# Counting two-electron integrals: the formal $N^4$ law and the asymptotic $N^2$ law

A basis of $N$ real functions gives about $N^4/8$ two-electron integrals once index permutations are taken into account. For Gaussian functions on centres of bounded density, a threshold on the Gaussian product prefactor retains all of them in a small cluster and a number proportional to $N^2$ in a large one.

## Premises and notation

Atomic units are used: lengths in bohr, Gaussian exponents in bohr$^{-2}$ and energies in hartree.

**Basis.** The basis consists of $N$ normalised primitive s-type Gaussians,

$$g_i(\mathbf r)=\left(\frac{2a_i}{\pi}\right)^{3/4}\exp\left(-a_i|\mathbf r-\mathbf A_i|^2\right),$$

with exponents in a range $0<a_{\min}\le a_i\le a_{\max}$ that does not depend on $N$. Contracted functions and higher angular momenta are treated in the last part of the proof.

**Geometry.** Distinct centres are at least a distance $d>0$ apart, and each centre carries at most $\nu$ functions. Both $d$ and $\nu$ are independent of $N$, so increasing $N$ means enlarging the cluster. The distance between the centres of functions $i$ and $j$ is $R_{ij}=|\mathbf A_i-\mathbf A_j|$, and the diameter $L$ of the cluster is the largest $R_{ij}$.

**Integrals.** In the charge-cloud convention, with the first two indices belonging to electron 1,

$$(ij|kl)=\iint \frac{g_i(\mathbf r_1)g_j(\mathbf r_1)\,g_k(\mathbf r_2)g_l(\mathbf r_2)}{|\mathbf r_1-\mathbf r_2|}\,d^3r_1\,d^3r_2 .\tag{1}$$

Integrals related by the permutation symmetry of (1) form one class and are counted once. Spatial symmetry of the cluster is not used.

**Pair test.** A threshold $0<\varepsilon<1$ is fixed. For each pair of functions define

$$\mu_{ij}=\frac{a_ia_j}{a_i+a_j},\qquad \kappa_{ij}=\exp\left(-\mu_{ij}R_{ij}^2\right).$$

The pair is called *significant* if $\kappa_{ij}>\varepsilon$. An integral $(ij|kl)$ is *retained* if both $ij$ and $kl$ are significant, and *discarded* otherwise. The number of significant unordered pairs, those with $i=j$ included, is $P$. The number of retained classes is $I$.

The notation $\Theta(N^s)$ means bounded above and below by positive multiples of $N^s$, with constants independent of $N$. The notation $O(N^s)$ asserts the upper bound alone.

## Results

**1. Formal count.** There are $M=N(N+1)/2$ unordered pairs, and the number of classes is

$$I_0=\frac{M(M+1)}{2}=\frac{N^4+2N^3+3N^2+2N}{8}.\tag{2}$$

**2. Cutoff distance.** A pair is significant if and only if

$$R_{ij}<\sqrt{\frac{\ln(1/\varepsilon)}{\mu_{ij}}}.\tag{3}$$

These cutoffs lie between $R_{\min}=\sqrt{2\ln(1/\varepsilon)/a_{\max}}$ and $R_{\max}=\sqrt{2\ln(1/\varepsilon)/a_{\min}}$. Each discarded integral satisfies

$$0<(ij|kl)\le\tau,\qquad \tau=2\varepsilon\sqrt{\frac{a_{\max}}{\pi}}.\tag{4}$$

**3. Small clusters.** If $L<R_{\min}$, then $I=I_0$ and the $N^4$ law (2) holds unchanged.

**4. Large clusters.** Let $Z(R)=\nu(1+2R/d)^3$ and $Z_0=Z(R_{\max})$. For every $N$,

$$N\le P\le\frac{(Z_0+1)N}{2},\qquad \frac{N(N+1)}{2}\le I\le\frac{(Z_0+1)^2N^2}{8}+\frac{(Z_0+1)N}{4}.\tag{5}$$

Hence $P=\Theta(N)$ and $I=\Theta(N^2)$.

**5. Count by magnitude.** Let $I_\tau$ be the number of classes whose value exceeds $\tau$. It obeys the same two bounds as $I$ in (5) as long as

$$\frac{\operatorname{erf}\left(\sqrt{a_{\min}}\,L\right)}{L}>\tau .\tag{6}$$

In the limit $N\to\infty$ at fixed $\tau$, however, $I_\tau=O(N)$. The asymptotic $N^2$ law is thus a statement about the integrals retained by the pair test.

**6. Coefficient for a rock-salt cube.** Let each anion of a cubic rock-salt cluster carry one function of exponent $a$. Let $z$ be the number of anion sites of the infinite lattice that lie within the cutoff distance of a given anion, that anion included. Then

$$I=\frac{(z+1)^2N^2}{8}\left[1+O\left(N^{-1/3}\right)\right].\tag{7}$$

## Proof

### Permutation symmetry

The integrand of (1) is unchanged when $i$ and $j$ are exchanged, and also when $k$ and $l$ are exchanged, because each exchange reorders a product of real functions. Renaming $\mathbf r_1\leftrightarrow\mathbf r_2$ leaves the Coulomb kernel unchanged and exchanges the two pairs. These three operations generate eight orderings:

$$(ij|kl)=(ji|kl)=(ij|lk)=(ji|lk)=(kl|ij)=(lk|ij)=(kl|ji)=(lk|ji).$$

When $i=j$, when $k=l$ or when the two pairs are equal, some of the eight orderings are identical, so the classes are counted directly and not by dividing $N^4$ by eight.

A class is specified by an unordered pair of unordered index pairs, with repetition allowed at both levels. From $n$ objects one can form $n(n-1)/2$ unordered pairs of different objects and $n$ pairs of an object with itself, which makes $n(n+1)/2$ in all. Applied to the $N$ functions this gives $M=N(N+1)/2$. Applied again to the $M$ pairs it gives

$$I_0=\frac12\cdot\frac{N^2+N}{2}\cdot\frac{N^2+N+2}{2}=\frac{N^4+2N^3+3N^2+2N}{8}.$$

This is result 1, and $I_0/(N^4/8)\to1$ as $N\to\infty$.

The pair test is symmetric in $i$ and $j$ and treats the two pairs of an integral alike, so it retains or discards a class as a whole. The retained classes are the unordered pairs that can be formed from the $P$ significant pairs. The same counting rule therefore gives

$$I=\frac{P(P+1)}{2}.\tag{8}$$

The count of integrals is thereby reduced to a count of pairs.

### The product of two Gaussians

Take two functions with exponents $a$, $b$ and centres $\mathbf A$, $\mathbf B$. Put $p=a+b$ and $\mathbf C=(a\mathbf A+b\mathbf B)/p$. The point $\mathbf C$ is a weighted mean with positive weights and lies on the segment between the two centres. Completing the square gives

$$a|\mathbf r-\mathbf A|^2+b|\mathbf r-\mathbf B|^2=p|\mathbf r-\mathbf C|^2+a|\mathbf A|^2+b|\mathbf B|^2-p|\mathbf C|^2 .$$

The part that does not depend on $\mathbf r$ is

$$\frac{(a+b)\left(a|\mathbf A|^2+b|\mathbf B|^2\right)-|a\mathbf A+b\mathbf B|^2}{p}=\frac{ab}{a+b}\,|\mathbf A-\mathbf B|^2 ,$$

because the terms in $a^2$ and $b^2$ cancel in the numerator. For the pair $ij$ this is $\mu_{ij}R_{ij}^2$, so the product contains the prefactor $\kappa_{ij}$.

Introduce the Gaussian distribution of unit charge, $\rho_p(\mathbf r)=(p/\pi)^{3/2}e^{-pr^2}$. With the normalisation constants included, the product becomes

$$g_i(\mathbf r)g_j(\mathbf r)=S_{ij}\,\rho_p(\mathbf r-\mathbf C_{ij}),\qquad S_{ij}=\left[\frac{4a_ia_j}{(a_i+a_j)^2}\right]^{3/4}\kappa_{ij},\tag{9}$$

where $p=a_i+a_j$. Integration over $\mathbf r$ shows that $S_{ij}$ is the overlap integral. Since $(a_i+a_j)^2-4a_ia_j=(a_i-a_j)^2\ge0$, the bracket is at most 1, and

$$0<S_{ij}\le\kappa_{ij}\le1 .\tag{10}$$

Taking the logarithm of $\kappa_{ij}>\varepsilon$ gives $\mu_{ij}R_{ij}^2<\ln(1/\varepsilon)$, which is (3). From $1/\mu_{ij}=1/a_i+1/a_j$ it follows that $\mu_{ij}$ increases with either exponent. Hence $a_{\min}/2\le\mu_{ij}\le a_{\max}/2$, and the cutoffs lie between $R_{\min}$ and $R_{\max}$.

If $a_i\le a_j$, the same relation gives $a_i/2\le\mu_{ij}<a_i$. The more diffuse partner therefore fixes the cutoff to within a factor $\sqrt2$, however tight the other function is.

### The integral and the bound on discarded terms

By (9), an integral is the Coulomb energy of two Gaussian charges:

$$(ij|kl)=S_{ij}S_{kl}\,V_\omega(D).\tag{11}$$

Here $V_\omega(D)$ is the interaction of the unit charges $\rho_p$ and $\rho_q$, with $p=a_i+a_j$ and $q=a_k+a_l$. Their centres are separated by $\mathbf D=\mathbf C_{ij}-\mathbf C_{kl}$, of length $D$, and $\omega=pq/(p+q)$.

With the Fourier transform defined as $\int f(\mathbf r)e^{-i\mathbf G\cdot\mathbf r}d^3r$, the transform of $\rho_p$ is $e^{-G^2/4p}$ and that of $1/r$ is $4\pi/G^2$. The two Gaussian factors combine through $1/p+1/q=1/\omega$. The convolution theorem, followed by integration over the directions of $\mathbf G$, gives

$$V_\omega(D)=\int\frac{d^3G}{(2\pi)^3}\,\frac{4\pi}{G^2}\,e^{-G^2/4\omega}\,e^{i\mathbf G\cdot\mathbf D}=\frac2\pi\int_0^\infty e^{-G^2/4\omega}\,\frac{\sin GD}{GD}\,dG .$$

Now write $\sin(GD)/(GD)=\int_0^1\cos(GDt)\,dt$. The Gaussian factor makes the double integral absolutely convergent, so the order of integration may be exchanged. The integral over $G$ is the cosine transform of a Gaussian,

$$\int_0^\infty e^{-G^2/4\omega}\cos(Gx)\,dG=\sqrt{\pi\omega}\;e^{-\omega x^2},$$

taken at $x=Dt$. Therefore

$$V_\omega(D)=2\sqrt{\frac{\omega}{\pi}}\int_0^1e^{-\omega D^2t^2}\,dt=\frac{\operatorname{erf}\left(\sqrt\omega\,D\right)}{D}.\tag{12}$$

The integral form shows that $V_\omega(D)$ is positive and decreases with $D$ from the value $2\sqrt{\omega/\pi}$ at $D=0$. The error-function form shows that it increases with $\omega$ and stays below $1/D$. Since $p$ and $q$ are at most $2a_{\max}$, the reduced exponent $\omega$ is at most $a_{\max}$. Thus

$$0<V_\omega(D)\le2\sqrt{\frac{a_{\max}}{\pi}},\qquad V_\omega(D)<\frac1D .\tag{13}$$

In a discarded integral at least one pair has $\kappa\le\varepsilon$. By (10) its overlap is at most $\varepsilon$, and the overlap of the other pair is at most 1. Inserting these bounds and the first inequality of (13) into (11) gives (4) for each discarded integral separately. This completes result 2.

### Small clusters

If $L<R_{\min}$, every distance $R_{ij}$ is smaller than the smallest cutoff. All pairs then pass the test (3), so $P=M$, and (8) coincides with (2). This is result 3. In this range the pair test removes no integral, and the count grows as the full polynomial (2).

### Large clusters

First bound the number of functions whose centres lie within a distance $R$ of a given centre. Surround each of these centres by an open ball of radius $d/2$. The balls do not overlap, because the centres are at least $d$ apart, and all of them lie inside a ball of radius $R+d/2$. Comparing volumes, the number of centres is at most

$$\frac{(R+d/2)^3}{(d/2)^3}=\left(1+\frac{2R}{d}\right)^3 .$$

Each centre carries at most $\nu$ functions, so the number of functions is at most $Z(R)$. In particular $L<R_{\min}$ implies $N\le Z(R_{\min})$, so a growing cluster leaves the range of result 3 at a finite size.

Let $z_i$ be the number of functions $j$ that form a significant pair with $i$, counting $j=i$. The diagonal pair has $\kappa_{ii}=1>\varepsilon$ and is significant. Every significant partner lies within $R_{\max}$. Hence $1\le z_i\le Z_0$.

The sum $Q=\sum_i z_i$ counts each significant pair of different functions twice and each of the $N$ diagonal pairs once. Adding $N$ makes every pair count twice, so

$$P=\frac{Q+N}{2}.\tag{14}$$

From $N\le Q\le Z_0N$ follows $N\le P\le(Z_0+1)N/2$. The right side of (8) increases with $P$, and substituting the two bounds on $P$ gives the two bounds on $I$ in (5). The constant $Z_0$ depends on $\nu$, $d$, $a_{\min}$ and $\varepsilon$ but not on $N$, which proves result 4.

The two surviving powers of $N$ correspond to the free choice of $i$ and $k$. The test ties $j$ to the neighbourhood of $i$ and $l$ to the neighbourhood of $k$, but puts no condition on the distance between the two pairs.

The count fixes the cost of evaluating the retained integrals one by one and accumulating them, with a density matrix $\Gamma$, into the Coulomb and exchange matrices,

$$J_{ij}=\sum_{kl}(ij|kl)\,\Gamma_{kl},\qquad K_{ij}=\sum_{kl}(ik|jl)\,\Gamma_{kl}.$$

Each ordered index quadruple supplies one term to $J$ and one to $K$, and a class contains at most eight quadruples. Accumulating both matrices from the retained integrals takes at most $16I$ multiplications with addition. Finding the significant pairs takes $M$ tests. If each elementary function and error function counts as one operation, each integral takes a bounded number of operations by (11) and (12). This integral-by-integral construction then takes $\Theta(N^2)$ operations, with no assumption about the decay of $\Gamma$.

### Counting by magnitude

By (4), an integral larger than $\tau$ is retained. Hence $I_\tau\le I$, and the upper bound in (5) applies to $I_\tau$ at every size.

For the lower bound consider the $N(N+1)/2$ classes $(ii|kk)$ with $i\ge k$. Both overlaps equal 1, the separation is $D=R_{ik}\le L$, and the reduced exponent is $\omega=2a_ia_k/(a_i+a_k)\ge a_{\min}$. Since $V_\omega(D)$ increases with $\omega$ and decreases with $D$,

$$(ii|kk)\ge\frac{\operatorname{erf}\left(\sqrt{a_{\min}}\,L\right)}{L}.\tag{15}$$

Under condition (6) all these classes exceed $\tau$, so $I_\tau\ge N(N+1)/2$.

For a cluster of arbitrary size, (10), (11) and the second inequality of (13) show that an integral above $\tau$ must have $D<1/\tau$. Both of its pairs are significant, and each product centre lies on the segment between its two parent centres. Thus $\mathbf C_{ij}$ is within $R_{\max}$ of $\mathbf A_i$, and $\mathbf C_{kl}$ is within $R_{\max}$ of $\mathbf A_k$. The triangle inequality gives $R_{ik}<2R_{\max}+1/\tau$.

For each of the $N$ choices of $i$ there are then at most $Z_0$ choices of $j$ and at most $Z(2R_{\max}+1/\tau)$ choices of $k$. For each $k$ there are at most $Z_0$ choices of $l$. Therefore

$$I_\tau\le N\,Z_0^2\,Z\left(2R_{\max}+1/\tau\right)=O(N),$$

which completes result 5. Two different lengths are involved: the pair cutoff grows as $\sqrt{\ln(1/\varepsilon)}$, whereas the Coulomb range $1/\tau$ grows as $1/\varepsilon$.

### The rock-salt cube

Let $a_{\rm lat}$ be the cubic lattice constant. Place ions at $(a_{\rm lat}/2)(n_1,n_2,n_3)$, with each integer running from 0 to $m-1$ and $m$ even. Anions occupy the points with even $n_1+n_2+n_3$, so $N=m^3/2$. With the single exponent $a$, every pair has $\mu=a/2$ and the same cutoff,

$$R_c=\sqrt{\frac{2\ln(1/\varepsilon)}{a}},\qquad \Lambda=\frac{2R_c}{a_{\rm lat}},\tag{16}$$

where $\Lambda$ is the cutoff in units of half the lattice constant.

The displacement between two anions is $(a_{\rm lat}/2)(u,v,w)$ with integers of even sum. Let $\Omega$ be the set of such triples with $u^2+v^2+w^2<\Lambda^2$. It has $z$ members, the zero triple included.

For a given displacement, the starting points for which both ends lie in the cube form a block with edges of $(m-|u|)_+$, $(m-|v|)_+$ and $(m-|w|)_+$ points, where $x_+=\max(x,0)$. Since $u+v+w$ is even, at least one of the three components is even, and the corresponding edge contains an even number of points. Anions and cations alternate along that edge, so half the points of the block are anions. Summing over displacements gives the number of ordered significant pairs:

$$Q=\frac12\sum_{(u,v,w)\in\Omega}(m-|u|)_+\,(m-|v|)_+\,(m-|w|)_+ .\tag{17}$$

For $m\ge\Lambda$ all factors are positive and the product can be multiplied out. Define the sums over $\Omega$

$$\sigma_1=\sum\left(|u|+|v|+|w|\right),\qquad\sigma_2=\sum\left(|uv|+|vw|+|wu|\right),\qquad\sigma_3=\sum|uvw| ,$$

which do not depend on $m$. Then $2Q=zm^3-\sigma_1m^2+\sigma_2m-\sigma_3$, and (14) with $N=m^3/2$ becomes

$$P=\frac N2\left(z+1-\frac{\sigma_1}{m}+\frac{\sigma_2}{m^2}-\frac{\sigma_3}{m^3}\right).\tag{18}$$

Substitution into (8) gives

$$I=I_\infty\left[1-\frac{2\sigma_1}{(z+1)\,m}+O\left(m^{-2}\right)\right],\qquad I_\infty=\frac{(z+1)^2N^2}{8}.\tag{19}$$

Since $m=(2N)^{1/3}$, this proves result 6. The negative correction accounts for the partners that anions near the surface lack. The two limiting laws $N^4/8$ and $I_\infty$ intersect at $N=z+1$, which defines the crossover size.

To see how the coefficient depends on the basis, let $n_0=4/a_{\rm lat}^3$ be the anion density. Give each anion its Wigner–Seitz cell in the anion lattice, of volume $1/n_0$, and let $r_0$ be the largest distance from the site to a point of its cell. For $R_c>r_0$, the cells of the $z$ sites cover the open ball of radius $R_c-r_0$ and lie inside the ball of radius $R_c+r_0$. Comparing volumes shows that $z/z_c\to1$ as $R_c/a_{\rm lat}\to\infty$, where

$$z_c=\frac{4\pi}{3}n_0R_c^3,\qquad \frac{z_c^2}{8}=\frac{16\pi^2}{9}\,n_0^2\left[\frac{\ln(1/\varepsilon)}{a}\right]^3 .\tag{20}$$

In this limit, halving the exponent multiplies the coefficient of $N^2$ by 8. Replacing $\varepsilon$ by $\varepsilon^2$ has the same effect.

### Contracted functions and higher angular momenta

Let the basis functions $\chi_i$ be real finite contractions of Cartesian Gaussians, each on one centre, drawn from a fixed finite set of shapes. Measure $r$ from that centre. A primitive of polynomial degree $\lambda$ and exponent $b$ is bounded in magnitude by a constant times $r^\lambda e^{-br^2}$.

Choose a positive $a_i$ below the smallest exponent in $\chi_i$, and put $\delta=b-a_i>0$ for each primitive. For $\lambda>0$ the function $r^\lambda e^{-\delta r^2}$ has its maximum at $r^2=\lambda/(2\delta)$, so

$$r^\lambda e^{-br^2}\le\left(\frac{\lambda}{2e\delta}\right)^{\lambda/2}e^{-a_ir^2}.$$

For $\lambda=0$ the constant is replaced by 1. Summing over the primitives gives $|\chi_i|\le c\,g_i$, with one constant $c$ for the whole finite set of shapes.

The Coulomb kernel is positive, so an integral over the $\chi_i$ is at most $c^4$ times the corresponding integral over the envelopes $g_i$ in magnitude. If the pair test is applied to the envelopes, results 1 to 4 hold as before, with (4) replaced by the bound $c^4\tau$ on the magnitude of each discarded integral.

## Numerical illustration: diffuse anion functions in a LiF cluster

Take cubes cut from rock-salt LiF, with the compiled room-temperature lattice constant of 4.028 Å (listed in *Compression behavior of lithium fluoride*), or 7.612 bohr. The model basis has one diffuse s function on each fluoride ion, with an assumed exponent of 0.03 bohr$^{-2}$, and no other functions. The counts below are those of this model basis. The threshold $\varepsilon$ is set to 10⁻⁸.

Equation (16) gives a cutoff $R_c$ of 35.0 bohr, or 18.5 Å, and $\Lambda$ equals 9.21. By (4), no discarded integral exceeds 1.95 × 10⁻⁹ hartree.

Enumerating $\Omega$ gives 1601 sites for $z$. The volume estimate $z_c$ of (20) is 1635, and the packing bound $Z_0$, with $\nu=1$ and $d=a_{\rm lat}/\sqrt2$, is 2757. The sums $\sigma_1$, $\sigma_2$ and $\sigma_3$ are 16368, 50124 and 46704. The coefficient of $N^2$ in (19) is 3.21 × 10⁵, and the crossover lies at 1602 functions.

The table uses (17) and (14) for the three smallest cubes and (18) for the others, which satisfy $m\ge\Lambda$. The counts $I_0$ and $I$ follow from (2) and (8). The last column is the effective exponent $\Delta\ln I/\Delta\ln N$ between a row and the one above it.

| $m$ | $N$ | $I_0$ | $I$ | $I/I_0$ | $I/I_\infty$ | exponent |
|---|---|---|---|---|---|---|
| 4 | 32 | 1.40 × 10⁵ | 1.40 × 10⁵ | 1 | 4.25 × 10⁻⁴ | – |
| 6 | 108 | 1.73 × 10⁷ | 1.73 × 10⁷ | 1 | 0.00463 | 3.96 |
| 8 | 256 | 5.41 × 10⁸ | 5.14 × 10⁸ | 0.951 | 0.0245 | 3.93 |
| 16 | 2048 | 2.20 × 10¹² | 3.06 × 10¹¹ | 0.139 | 0.227 | 3.07 |
| 32 | 16384 | 9.01 × 10¹⁵ | 4.35 × 10¹³ | 0.00482 | 0.505 | 2.38 |
| 64 | 131072 | 3.69 × 10¹⁹ | 3.96 × 10¹⁵ | 1.07 × 10⁻⁴ | 0.719 | 2.17 |
| 128 | 1.05 × 10⁶ | 1.51 × 10²³ | 3.00 × 10¹⁷ | 1.98 × 10⁻⁶ | 0.850 | 2.08 |

The longest displacement of even sum in a cube is $(m-1,m-1,m-2)$, so the diameter is

$$L=\frac{a_{\rm lat}}{2}\sqrt{2(m-1)^2+(m-2)^2}.$$

It is 30.9 bohr for $m=6$ and 44.1 bohr for $m=8$, on either side of $R_c$. The cube with 108 anions is therefore the largest in which every integral is retained.

The retained counts $I$ of the seven cubes are compared with the two limiting laws $N^4/8$ and $I_\infty$ on logarithmic axes, for the exponent of 0.03 bohr$^{-2}$ and the threshold of 10⁻⁸. The small cubes follow the $N^4$ law, and the count bends away from it around the crossover at 1602 functions, where the two lines meet. The large cubes approach the $N^2$ law slowly and from below, because anions near the surface have fewer partners.

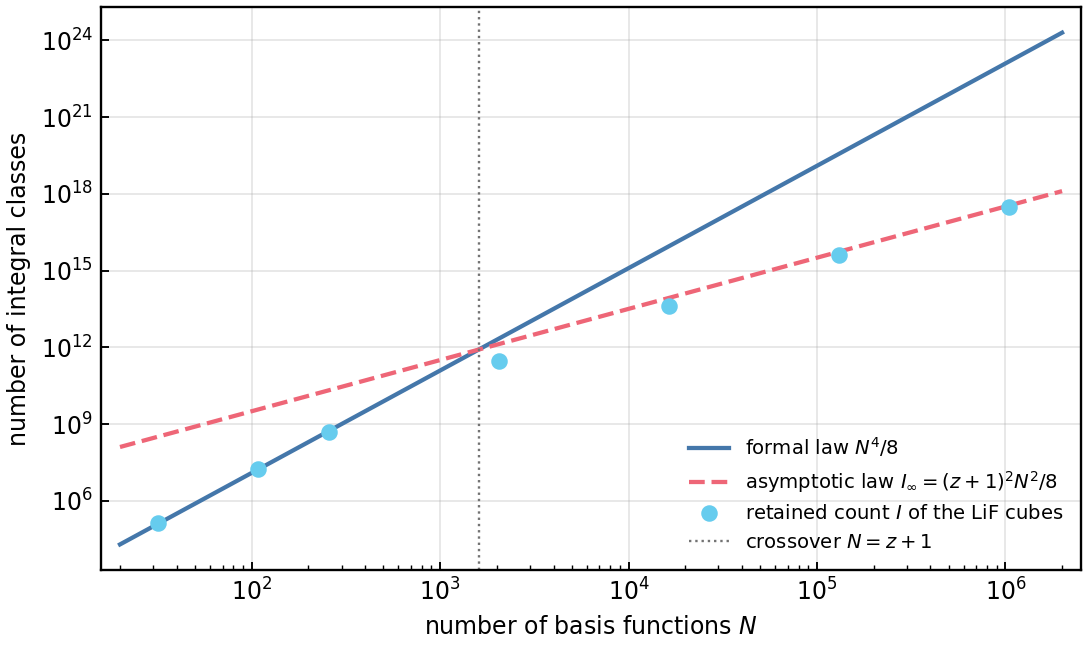

The fourth row is the first above the crossover size, and its count lies below both limiting laws. Between the last two rows the effective exponent has fallen to 2.08. In the last row the count has reached 85 per cent of $I_\infty$, and the pair test reduces the number of integrals by a factor of 5.04 × 10⁵.

The largest cube has a diameter of 835 bohr, against a Coulomb range $1/\tau$ of 5.12 × 10⁸ bohr. By (15) its integrals $(ii|kk)$ are at least 0.00120 hartree, which is above $\tau$. Condition (6) therefore holds for every cube in the table, and the quadratic bounds (5) apply both to the retained integrals and to those whose value exceeds $\tau$.